# The staging transformation and the Brownian bridge

## 1. The ring and the result to be derived

Take one Cartesian coordinate $q$, ranging over the whole real line, of a single particle of mass $m$ with Hamiltonian $\hat p^2/2m+V(\hat q)$ at inverse temperature $\beta=1/(k_BT)$. Divide $\beta$ into $P\ge2$ equal parts. The free-particle density matrix for one part is a normalised Gaussian:

$$\langle q|e^{-\beta\hat p^2/(2mP)}|q'\rangle=\frac{e^{-(q-q')^2/(2\sigma^2)}}{\sqrt{2\pi\sigma^2}},\qquad \sigma^2=\frac{\beta\hbar^2}{mP}.\tag{1}$$

Define $Z_P$ as the trace of the $P$-th power of $e^{-\beta\hat p^2/(2mP)}e^{-\beta V/P}$. Inserting position states between the factors gives

$$Z_P=(2\pi\sigma^2)^{-P/2}\int dq_1\cdots dq_P\,\exp\Big[-\frac{S}{2\sigma^2}-\frac{\beta}{P}\sum_{j=1}^PV(q_j)\Big],\tag{2}$$

$$S=\sum_{j=1}^P(q_j-q_{j+1})^2,\qquad q_{P+1}=q_1.$$

This is the configuration integral of a ring of $P$ beads joined by equal springs. By the **free ring** we mean the probability density proportional to $e^{-S/(2\sigma^2)}$ for $q_2,\dots,q_P$, with $q_1$ held fixed. The springs couple neighbouring beads, and the aim is to find variables in which $S$ is a sum of separate squares.

> **Predict.** How many independent squares will that sum contain?

$S$ is non-negative and vanishes precisely when all beads coincide. Its null space is therefore the single direction of rigid translation, and there are $P-1$ squares. One variable must be absent from $S$.

The **staging variables** are

$$u_1=q_1,\qquad u_k=q_k-\frac{(k-1)q_{k+1}+q_1}{k},\quad k=2,\dots,P.\tag{3}$$

We shall derive three statements about them.

1. The transformation has unit Jacobian: $dq_1\cdots dq_P=du_1\cdots du_P$.
2. The spring sum is diagonal:
$$S=\sum_{k=2}^P\frac{k}{k-1}\,u_k^2.\tag{4}$$
3. In the free ring, $u_2,\dots,u_P$ are independent Gaussians with zero mean and variances
$$s_k^2=\frac{k-1}{k}\,\sigma^2=\frac{k-1}{k}\,\frac{\beta\hbar^2}{mP}.\tag{5}$$

With the convention $\omega_P=\sqrt P/(\beta\hbar)$ we have $1/\sigma^2=\beta m\omega_P^2$, so statement 2 can also be written

$$\frac{S}{2\sigma^2}=\beta\sum_{k=2}^P\tfrac12m_k\omega_P^2u_k^2,\qquad m_k=\frac{k}{k-1}\,m.\tag{6}$$

The $m_k$ are the **staging masses**. Equation (6) assigns none to $u_1$.

Both derivations use positions measured from the first bead, $x_j=q_j-q_1$, for which $x_1=x_{P+1}=0$. The weights $(k-1)/k$ and $1/k$ in (3) add up to one, so

$$u_k=x_k-\frac{k-1}{k}\,x_{k+1},\qquad S=x_2^2+\sum_{k=2}^P(x_k-x_{k+1})^2.\tag{7}$$

## 2. Route A: completing squares

### Eliminate one bead at a time

The variable $x_2$ occurs in two terms of $S$. Completing the square in it gives

$$x_2^2+(x_2-x_3)^2=2\big(x_2-\tfrac12x_3\big)^2+\tfrac12x_3^2.$$

The first term on the right is $2u_2^2$. The remainder has the form of a spring of half the original strength that ties bead 3 to bead 1.

> **Predict.** Combine the remainder with the next term, $(x_3-x_4)^2$, and complete the square in $x_3$. What is left over?

The coefficient of $x_3^2$ is now $3/2$, and

$$\tfrac12x_3^2+(x_3-x_4)^2=\tfrac32\big(x_3-\tfrac23x_4\big)^2+\tfrac13x_4^2.$$

The remainder has strength $1/3$. The general step is

$$\frac{x_k^2}{k-1}+(x_k-x_{k+1})^2=\frac{k}{k-1}\Big(x_k-\frac{k-1}{k}x_{k+1}\Big)^2+\frac{x_{k+1}^2}{k}.\tag{8}$$

To prove it, compare coefficients. On both sides $x_k^2$ has the coefficient $k/(k-1)$ and $x_kx_{k+1}$ has the coefficient $-2$. The coefficient of $x_{k+1}^2$ is 1 on the left and $(k-1)/k+1/k=1$ on the right.

### Add the steps

By (7), the bracket on the right of (8) is $u_k$. Hence

$$(x_k-x_{k+1})^2=\frac{k}{k-1}u_k^2+\frac{x_{k+1}^2}{k}-\frac{x_k^2}{k-1}.$$

> **Predict.** Sum this from $k=2$ to $P$. Which remainders survive, and what removes them?

The last two terms telescope to $x_{P+1}^2/P-x_2^2$. The first of these vanishes because the ring closes. The second cancels the separate $x_2^2$ in (7). What remains is (4), which proves statement 2 and with it (6).

### Find the Jacobian

For $P=4$, with $q_5=q_1$, the matrix of derivatives is

$$\frac{\partial u}{\partial q}=\begin{pmatrix}1&0&0&0\\-\frac12&1&-\frac12&0\\-\frac13&0&1&-\frac23\\-1&0&0&1\end{pmatrix}.$$

> **Predict.** There are entries on both sides of the diagonal. Can the determinant still be read off for general $P$?

The first row is $(1,0,\dots,0)$ for every $P$. Expansion along it leaves the block with indices $2,\dots,P$. Within that block $u_k$ depends on $q_k$ with coefficient 1 and, for $k<P$, on $q_{k+1}$. The block is upper triangular with ones on its diagonal, so the determinant is $+1$. This proves statement 1.

For the inverse transformation, divide the first equation of (7) by $k-1$:

$$\frac{u_k}{k-1}=\frac{x_k}{k-1}-\frac{x_{k+1}}{k}.$$

Summing from $k=j$ to $P$ telescopes again and gives

$$q_j=u_1+\sum_{k=j}^P\frac{j-1}{k-1}\,u_k,\qquad j=2,\dots,P.\tag{9}$$

### Read off the distribution

The map is linear and invertible, so each $u_k$ ranges over the whole real line. At fixed $q_1$, statements 1 and 2 give

$$e^{-S/(2\sigma^2)}\,dq_2\cdots dq_P=\prod_{k=2}^P\exp\Big[-\frac{k\,u_k^2}{2(k-1)\sigma^2}\Big]du_k.$$

A density that is a product of one-variable factors describes independent variables. Each factor here is a Gaussian with zero mean and the variance (5). This proves statement 3.

> **Predict.** Set $V=0$ in (2) and integrate over $u_2,\dots,u_P$. Does the result depend on $P$?

Each integral gives $\sqrt{2\pi s_k^2}$, and

$$\prod_{k=2}^P\frac{k-1}{k}=\frac12\cdot\frac23\cdots\frac{P-1}{P}=\frac1P.\tag{10}$$

The partition function per unit length of $u_1$ is therefore $(2\pi P\sigma^2)^{-1/2}=\sqrt{m/(2\pi\beta\hbar^2)}$, the same for every $P$.

## 3. Route B: the covariance of a Brownian bridge

This route uses no result of Route A. It obtains the distribution first, and then deduces the Jacobian and the sum of squares from it. It rests on two theorems: linear combinations of jointly Gaussian variables are jointly Gaussian, and jointly Gaussian variables that are uncorrelated are independent.

### Build the ring from a random walk

Let $\xi_1,\dots,\xi_P$ be independent Gaussian steps of zero mean and variance $\sigma^2$. Put $W_0=0$ and $W_n=\xi_1+\dots+\xi_n$. Two positions of this walk share $\min(a,b)$ steps, so

$$\langle W_aW_b\rangle=\sigma^2\min(a,b).$$

The joint density of $W_1,\dots,W_P$ is the product of $P$ step densities of the form (1). Now impose the condition $W_P=0$ and identify $x_j$ with $W_{j-1}$. The conditional density is the joint density at $W_P=0$, divided by the density of $W_P$ at zero. Since $W_P$ has variance $P\sigma^2$, the divisor is $(2\pi P\sigma^2)^{-1/2}$, and

$$\rho(x_2,\dots,x_P)=\sqrt P\,(2\pi\sigma^2)^{-(P-1)/2}\,e^{-S/(2\sigma^2)}.\tag{11}$$

This is the free ring, normalised. A Gaussian walk conditioned on its end point is called a discrete **Brownian bridge**.

> **Predict.** Which multiple of $W_P$ must be subtracted from $W_n$ to leave a variable uncorrelated with $W_P$?

Since $\langle W_nW_P\rangle=n\sigma^2$ and $\langle W_P^2\rangle=P\sigma^2$, the multiple is $n/P$. Define

$$B_n=W_n-\frac nP\,W_P.$$

The $B_n$ and $W_P$ are jointly Gaussian, so the whole set of $B_n$ is independent of $W_P$. Conditioning on $W_P=0$ thus leaves the distribution of the $B_n$ unchanged, and under that condition $W_n=B_n$. The free ring therefore has the distribution of $x_j=B_{j-1}$, which is Gaussian with zero mean.

Expanding the product gives

$$\langle B_aB_b\rangle=\sigma^2\Big[\min(a,b)-\frac{ab}{P}-\frac{ab}{P}+\frac{ab}{P}\Big].$$

In terms of bead labels,

$$\langle x_jx_l\rangle=\sigma^2\,\frac{(j-1)(P+1-l)}{P},\qquad 1\le j\le l\le P+1.\tag{12}$$

### Remove the correlations

The covariance (12) is a factor that depends on the earlier bead times a factor that depends on the later one.

> **Predict.** Can one number $c$ make $x_k-c\,x_{k+1}$ uncorrelated with all the later beads at once?

For every $l\ge k+1$, equation (12) gives

$$\big\langle(x_k-c\,x_{k+1})\,x_l\big\rangle=\sigma^2\,\frac{P+1-l}{P}\,\big[(k-1)-ck\big].$$

The bracket does not contain $l$, so $c=(k-1)/k$ removes all these correlations. The resulting combination is the $u_k$ of (7). For $k=P$ it reduces to $u_P=x_P$.

If $l>k$, then $u_l$ is a combination of $x_l$ and $x_{l+1}$, both of which are uncorrelated with $u_k$. Hence $\langle u_ku_l\rangle=0$. The $u_k$ are jointly Gaussian with zero mean, so they are independent.

Because $\langle u_kx_{k+1}\rangle=0$, the variance is

$$\langle u_k^2\rangle=\langle u_kx_k\rangle=\sigma^2\,\frac{k-1}{P}\Big[(P+1-k)-\frac{(k-1)(P-k)}{k}\Big].$$

> **Predict.** Does the factor $1/P$ in front of the bracket survive?

The bracket equals $[k(P+1-k)-(k-1)(P-k)]/k=P/k$. The factor cancels and $\langle u_k^2\rangle=\sigma^2(k-1)/k$, which proves statement 3.

It follows that, given $q_1$ and the beads $q_{k+1},\dots,q_P$, bead $k$ is Gaussian with variance $s_k^2$ about the point $[(k-1)q_{k+1}+q_1]/k$. That point lies $k-1$ steps along the straight line that runs from $q_1$ to $q_{k+1}$ in $k$ steps. The variable $u_k$ is the displacement of the bead from this line. Drawing $q_P$ first, then $q_{P-1}$, and so on down to $q_2$, produces a sample of the free ring.

### Recover the Jacobian and the sum of squares

The joint density of $u_2,\dots,u_P$ is the product of their Gaussians. Their variances multiply to $\sigma^{2(P-1)}/P$, since each numerator in $\frac12\cdot\frac23\cdots\frac{P-1}{P}$ after the first cancels the preceding denominator. Thus

$$\tilde\rho(u)=\sqrt P\,(2\pi\sigma^2)^{-(P-1)/2}\exp\Big[-\frac1{2\sigma^2}\sum_{k=2}^P\frac{k}{k-1}u_k^2\Big].\tag{13}$$

The linear map from $x$ to $u$ is invertible, because otherwise the covariance matrix of the $u_k$ would be singular. Call its constant determinant $J$. The rule for changing variables in a density gives $\rho(x)=|J|\,\tilde\rho(u(x))$, and this holds at every point because both sides are continuous.

> **Predict.** This one equation must deliver both $|J|$ and the identity (4). At which point should you evaluate it first?

Take $x=0$, where $u=0$ and both exponentials equal 1. The prefactors of (11) and (13) agree, so $|J|=1$. Adding $u_1=q_1$, which depends on no other bead, leaves the determinant unchanged. This proves statement 1.

With $|J|=1$, the exponents of (11) and (13) must agree at every $x$. That is (4), so statement 2 and the masses (6) follow.

## 4. What each route assumes

**Shared premises.** Both routes take a finite $P\ge2$, a closed ring, equal springs between neighbours, and coordinates on the whole real line. Statement 3 refers to the free ring. Statements 1 and 2 concern the coordinates and the function $S$, so they hold in (2) for any potential $V$.

**Route A** needs the algebra of real numbers and the determinant of a triangular matrix for statements 1 and 2. Probability enters at its last step, where $e^{-S/(2\sigma^2)}$ is read as a density. It fixes the sign of the determinant as well as its magnitude.

**Route B** needs independent Gaussian steps of equal variance, the definition of a conditional density, and the two theorems on Gaussian variables. It yields $|J|$, which is the quantity that enters an integral. Its identity (4) contains no $\sigma$, so the random walk places no restriction on that identity.

> **Predict.** Replace the Gaussian steps by independent steps $\pm\sigma$ of equal probability, and form the $u_k$ from the $B_n$ as before. Are they still uncorrelated? Are they still independent?

They are uncorrelated, because the covariance of the $B_n$ was computed from second moments alone. For independence, take $P=3$:

$$u_2=\frac{\xi_1-\xi_2}{2},\qquad u_3=\frac{\xi_1+\xi_2-2\xi_3}{3}.$$

If $u_2\ne0$, then $u_3=\pm\frac23\sigma$. If $u_2=0$, then $u_3$ is $0$ or $\pm\frac43\sigma$. The two variables are dependent, so Route B cannot do without the Gaussian premise.

> **Predict.** Now keep the Gaussian steps but give link $j$ its own variance $\tau_j>0$. What replaces the weight $(k-1)/k$?

Put $t_k=\tau_1+\dots+\tau_{k-1}$. The same comparison of coefficients that proved (8) gives

$$\frac{x_k^2}{t_k}+\frac{(x_k-x_{k+1})^2}{\tau_k}=\frac{t_{k+1}}{t_k\tau_k}\Big(x_k-\frac{t_k}{t_{k+1}}x_{k+1}\Big)^2+\frac{x_{k+1}^2}{t_{k+1}}.$$

The remainders still telescope. The weight becomes $t_k/t_{k+1}$ and the variance becomes $t_k\tau_k/t_{k+1}$. The premise of equal springs therefore fixes the particular fractions in (3) and (5), while the separation into independent Gaussians holds without it.

## 5. Muonium in diamond

Treat muonium as one particle of mass 0.114 amu at $T$ = 300 K, with $P$ = 96 beads, and represent the diamond host by a static potential $V$. In three dimensions $S$ is a sum over Cartesian components, each with its own staging variables. All lengths below refer to one component.

### The free ring

The free ring is fixed by $m$, $T$ and $P$ and does not involve the host. Equation (1) gives $\sigma$ = 0.122 Å. Equations (5), (6) and (12) give the following values.

| Bead $k$ | $m_k/m$ | $s_k$ (Å) | $\sqrt{\langle x_k^2\rangle}$ (Å) |
|---|---|---|---|
| $2$ | 2 | 0.0860 | 0.121 |
| $3$ | 3/2 | 0.0992 | 0.170 |
| $P/2+1$ | 1.02 | 0.120 | 0.595 |
| $P$ | 1.01 | 0.121 | 0.121 |

> **Predict.** Every $s_k$ is smaller than $\sigma$. How can the bead opposite bead 1 lie several times $\sigma$ away from it, in root mean square?

By (9), its displacement collects contributions from all $u_k$ with $k\ge P/2+1$. Independent contributions add in variance, so for any bead

$$\langle x_j^2\rangle=\sigma^2(j-1)^2\sum_{k=j}^P\frac1{k(k-1)}=\sigma^2(j-1)^2\Big(\frac1{j-1}-\frac1P\Big).$$

This consequence of Route A equals the diagonal of (12) from Route B. For $j=P/2+1$ it is $P\sigma^2/4=\beta\hbar^2/(4m)$, or 0.355 Å².

### The role of the staging masses

Give each $u_k$ with $k\ge2$ an auxiliary momentum $p_k$ and a kinetic energy $p_k^2/(2m_k)$. The Boltzmann integrals over these momenta are constants, so the distribution of positions is unchanged.

> **Predict.** With $V=0$, how many different frequencies does the resulting motion have?

It has one. By (6), the force on $u_k$ is $-m_k\omega_P^2u_k$, so $\ddot u_k=-\omega_P^2u_k$ for every $k\ge2$. Here $\hbar\omega_P$ = 253 meV, and the period is 16.3 fs.

Giving each bead the mass $m$ instead leads to $\ddot q_j=-\omega_P^2(2q_j-q_{j+1}-q_{j-1})$. Substituting the waves $e^{2\pi inj/P}$ yields the frequencies $2\omega_P\sin(\pi n/P)$ for $n=0,\dots,P-1$. For even $P$, the highest is $1/\sin(\pi/P)$ times the lowest non-zero one, a ratio of 30.6 for this ring.

### A model for the host

Let $V=\frac12m\omega^2q^2$, with an assumed $\hbar\omega$ = 0.2 eV. The results that follow belong to this model well. All beads, including $q_1$, are now distributed with the weight in (2):

$$\exp\Big[-\frac{S+\epsilon^2\sum_jq_j^2}{2\sigma^2}\Big],\qquad\epsilon=\frac{\beta\hbar\omega}{P}.$$

For the chosen parameters, $\epsilon$ = 0.0806.

> **Predict.** Which of the three statements carry over to this distribution?

Statements 1 and 2 do, as shown in Section 4. Independence does not. By (9), $u_2$ occurs in $q_2=u_1+u_2+\frac12u_3+\cdots$ and in no other bead. The sum $\sum_jq_j^2$ therefore contains the cross term $u_2u_3$, and the weight does not factorise.

To find the size of the effect, let $G_d=\langle q_jq_{j+d}\rangle$. The covariance matrix of this Gaussian is $\sigma^2$ times the inverse of the matrix of the form $S+\epsilon^2\sum_jq_j^2$. With $d$ taken modulo $P$, this means

$$(2+\epsilon^2)G_d-G_{d+1}-G_{d-1}=\sigma^2\delta_{d0}.$$

Define $\theta>0$ by $2\cosh\theta=2+\epsilon^2$. For $0<d<P$ the equation is solved by $\cosh[\theta(P/2-d)]$, which has the required symmetry $G_d=G_{P-d}$. The equation at $d=0$ fixes the amplitude:

$$G_d=\sigma^2\,\frac{\cosh[\theta(P/2-d)]}{2\sinh\theta\,\sinh(P\theta/2)},\qquad0\le d\le P.$$

The mean square distance between opposite beads is then

$$\langle x_{P/2+1}^2\rangle=2(G_0-G_{P/2})=\sigma^2\,\frac{\tanh(P\theta/4)}{\sinh\theta}.\tag{14}$$

This tends to the free value $P\sigma^2/4$ as $\theta\to0$. In the model well it is 0.176 Å², a fraction 0.495 of the free value.

> **Predict.** Does the ring contract mainly because each $u_k$ becomes narrower, or because the $u_k$ become correlated?

From (3), the variances in the well are

$$\langle u_k^2\rangle=\Big[1+\frac{(k-1)^2+1}{k^2}\Big]G_0-\frac{2(k-1)}{k}G_1-\frac2kG_{k-1}+\frac{2(k-1)}{k^2}G_k.$$

If the $u_k$ had these variances and no correlations, (9) would give a mean square distance of

$$\sum_{k=P/2+1}^P\Big(\frac{P/2}{k-1}\Big)^2\langle u_k^2\rangle,$$

which is 0.342 Å², a fraction 0.965 of the free value. Narrowing of the individual variables thus removes 0.013 Å². The cross terms $\langle u_ku_l\rangle$ remove the further 0.166 Å² needed to reach (14). In this model well, most of the contraction comes from correlations between the staging variables.

The ring contracts strongly as the well stiffens, yet with the cross terms $\langle u_ku_l\rangle$ omitted it would stay close to its free size. The curves show the mean square distance between opposite beads against $\hbar\omega$ at $T$ = 300 K and $P$ = 96, from (14) and from the sum over the variances alone. Both tend to the free value of 0.355 Å² as $\omega\to0$, and the gap between them is the part of the contraction due to correlations.

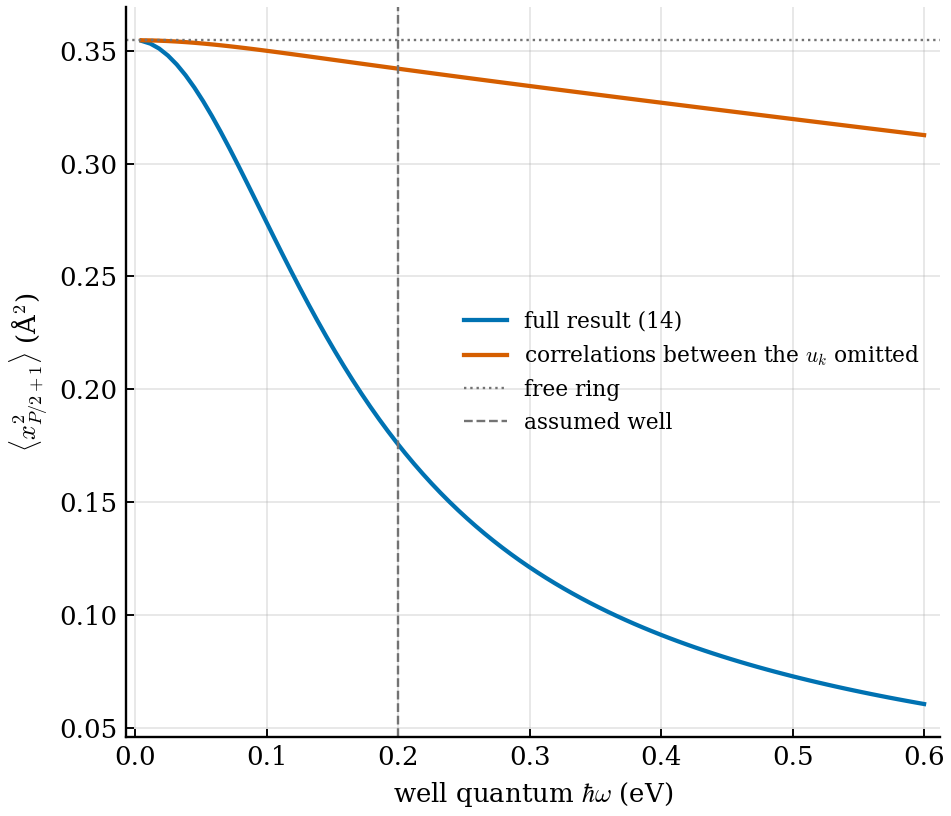

